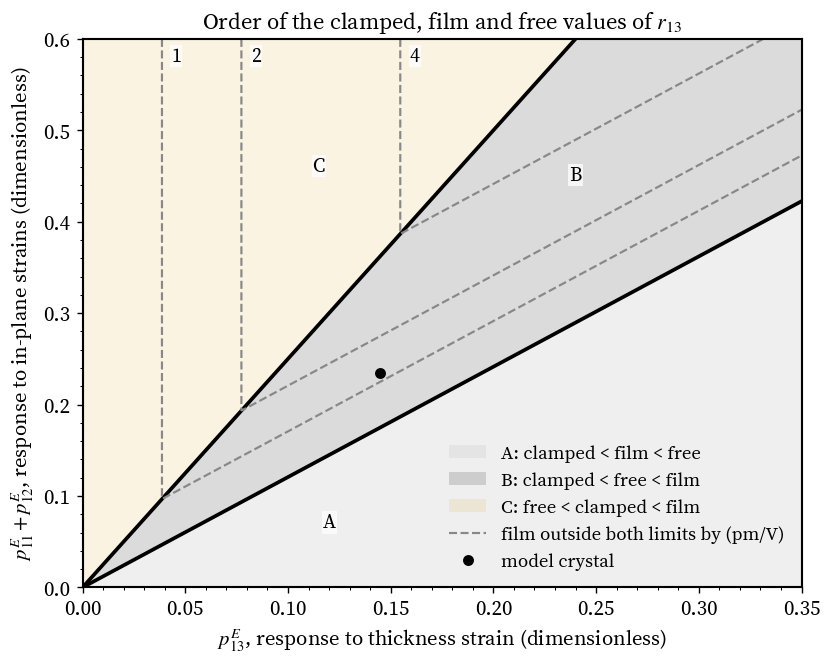

Suppose a bonded film shows a larger low-frequency $r_{13}$ than a free crystal of the same material. Has the bond changed only the strain, or has the film's own electro-optic response changed? The map gives the numbers needed to plan a test. It belongs to a model ferroelectric with round parameters, a single domain on a rigid substrate without misfit, and the field along the film normal. The photoelastic coefficients $p^E$ are taken at constant field.

**Film step.** In region C the clamped value is the nearer limit, so the contour labels there give film minus clamped. This difference is $p^E_{13}$ times the film's thickness strain per field, which is why the contours are vertical. Contour 4 stands at $p^E_{13}=0.155\pm0.002$ and the black dot at $0.145\pm0.002$. The same proportionality holds at the dot:

$$\Delta_{\rm film}=4\times\frac{0.145}{0.155}=3.74\pm0.07\ \text{pm/V}.$$

**Free step.** At the dot the nearer limit is the free value. Follow contours 1 and 2 round their bends and interpolate vertically between them at the dot. The film's excess over the free crystal is $1.20\pm0.10$ pm/V, if heights are read to about 0.004. Clamping the free crystal therefore lowers $r_{13}$ by

$$\Delta_{\rm free}=3.74-1.20=2.54\pm0.12\ \text{pm/V}.$$

The vertical gap between these contours, 0.050, also gives the free crystal's in-plane contraction per field: $1/0.050=20\pm2$ pm/V.

**The test.** Measure $r_{13}$ of film and bulk crystal at low frequency, then far above their acoustic resonances but below the lattice vibrations. Choose a film ten micrometres thick: at a sound speed of 5 km/s its thickness resonances begin near 0.1 GHz. At 30 GHz, between overtones, the remaining mean strain contributes less than 0.1 pm/V. Subtract the optical phase caused by changes in dimensions. Measure the film's low-frequency in-plane strain by X-ray diffraction.

| Explanation | In-plane strain per field (pm/V) | Drop in film's $r_{13}$ (pm/V) | High-frequency film excess (pm/V) |
|---|---:|---:|---:|
| Bond blocks in-plane strain; material tensors unchanged | 0 | 3.7 | 0 |
| Film strains like the free crystal; only clamped coefficient raised | −20 | 2.5 | 1.2 |

Both rows start from the same low-frequency excess, so low-frequency $r_{13}$ alone can't separate them. An uncertainty of 0.3 pm/V on the film's drop would put the two predictions four standard deviations apart.

The strain column is needed because the drop combines strain with $p^E$: a freely straining film with altered $p^E$ could imitate the first row optically. At 10 MV/m it would still contract in the plane by $2\times10^{-4}$; a perfectly bonded film would not.

A film with both an effective bond and misfit-altered tensors need not match either row; a surviving high-frequency excess would still reveal a changed clamped coefficient. For a real material, first recalculate the predictions from its own tensors.